# Where the acceptors sit, and what field the electrons feel

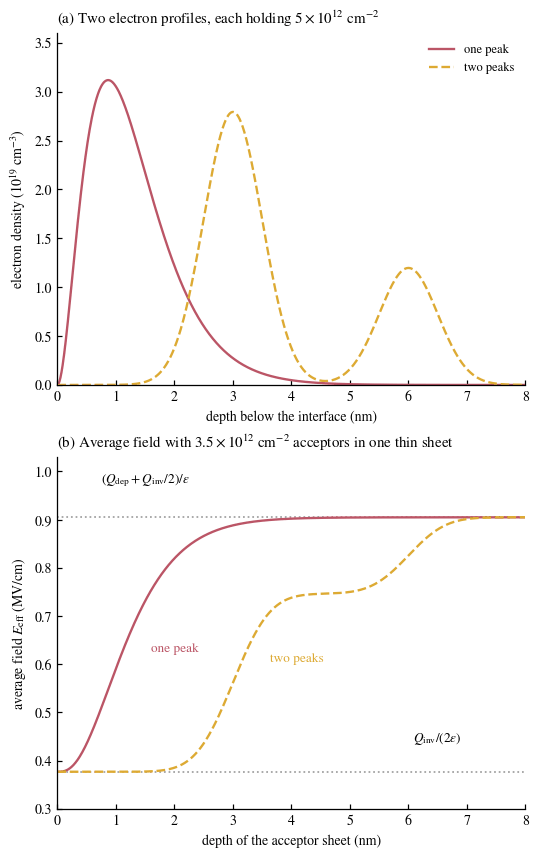

A positively charged gate holds a layer of electrons in a semiconductor, just below an insulator. Fixed negative charges, called acceptors, lie in one thin sheet. Panel (b) shows the field averaged over the electrons, calculated from Gauss's law, as the sheet is placed at different depths. A positive field pushes electrons towards the interface, and there is no field deep in the material. Both electron profiles are chosen formulas, held fixed while the sheet moves; the two-peaked one is a test shape, not the natural state of a device.

**1. The profiles in (a) look nothing alike. Why do both curves in (b) start at the same height?**

Pair each negative charge with an equal positive charge on the gate side. Spread over flat sheets, the pair acts as a capacitor, with a field only between its plates. So a negative charge adds to the field only at places *shallower* than itself.

With the acceptor sheet at depth zero, every electron is behind it, and the sheet contributes nothing. Only the electrons' own charge is left. Take any two electrons at different depths: the deeper one adds to the field at the shallower one, but not the reverse. On average, therefore, an electron feels half the electron charge, whatever the profile. That is the lower dotted line, $Q_{\rm inv}/(2\varepsilon)$, where $Q_{\rm inv}$ is the electron charge per area and $\varepsilon$ the permittivity.

**2. The dashed curve has a shelf near 0.75 MV/cm. What does its height tell you?**

The sheet acts only on electrons in front of it. When it lies behind all of them, the average field has risen from about 0.38 to 0.91 MV/cm, a gain of 0.53. At the shelf the gain is only 0.37, so the fraction of electrons in front is

$$\frac{0.37}{0.53}\approx 0.70 .$$

The shelf lies where the sheet is between the two peaks, so the first peak must hold about 70 % of the electrons. Panel (a) agrees: the peaks are equally wide, with heights of about 2.8 and 1.2, and $2.8/(2.8+1.2)=0.70$.

**3. Could you recover the electron density from (b) alone, if you knew the total number of electrons?**

Yes, from the slope. Moving the sheet a little deeper adds its field to just those electrons it passes. A steep curve means a dense layer.

Try the dashed curve between 2.5 and 3.5 nm. It rises from about 0.44 to 0.69 MV/cm, so the sheet passes a fraction $0.25/0.53\approx0.47$ of the electrons. That is $0.47\times5\times10^{12}\approx2.4\times10^{12}\ \mathrm{cm^{-2}}$ within 1 nm, or $10^{-7}$ cm, giving an average density of $2.4\times10^{19}\ \mathrm{cm^{-3}}$. This is rightly below the peak in (a), because the density falls off on both sides of 3 nm.

**4. Now spread the same acceptors evenly from 0 to 8 nm, keeping the electron profiles fixed. What are the two average fields?**

Think of the spread-out charge as many weak sheets. An electron at depth $z$ (in nm) has a fraction $z/8$ of them in front of it, and these do nothing for it. Averaged over all electrons, the lost fraction is the *mean* depth divided by 8 nm.

For two peaks, the mean depth is $0.7\times3+0.3\times6=3.9$ nm. The field is

$$0.905-0.53\times\frac{3.9}{8}\approx0.65\ \mathrm{MV/cm}.$$

For one peak, the mean depth is 1.3 nm, greater than the depth of the maximum because of the long tail. The field is

$$0.905-0.53\times\frac{1.3}{8}\approx0.82\ \mathrm{MV/cm}.$$

With a single sheet, the detailed profile matters: it shapes the whole curve in (b). With evenly spread acceptors, only the mean depth survives. Any other profile with the same number of electrons and the same mean depth, lying within these 8 nm, would give the same average field.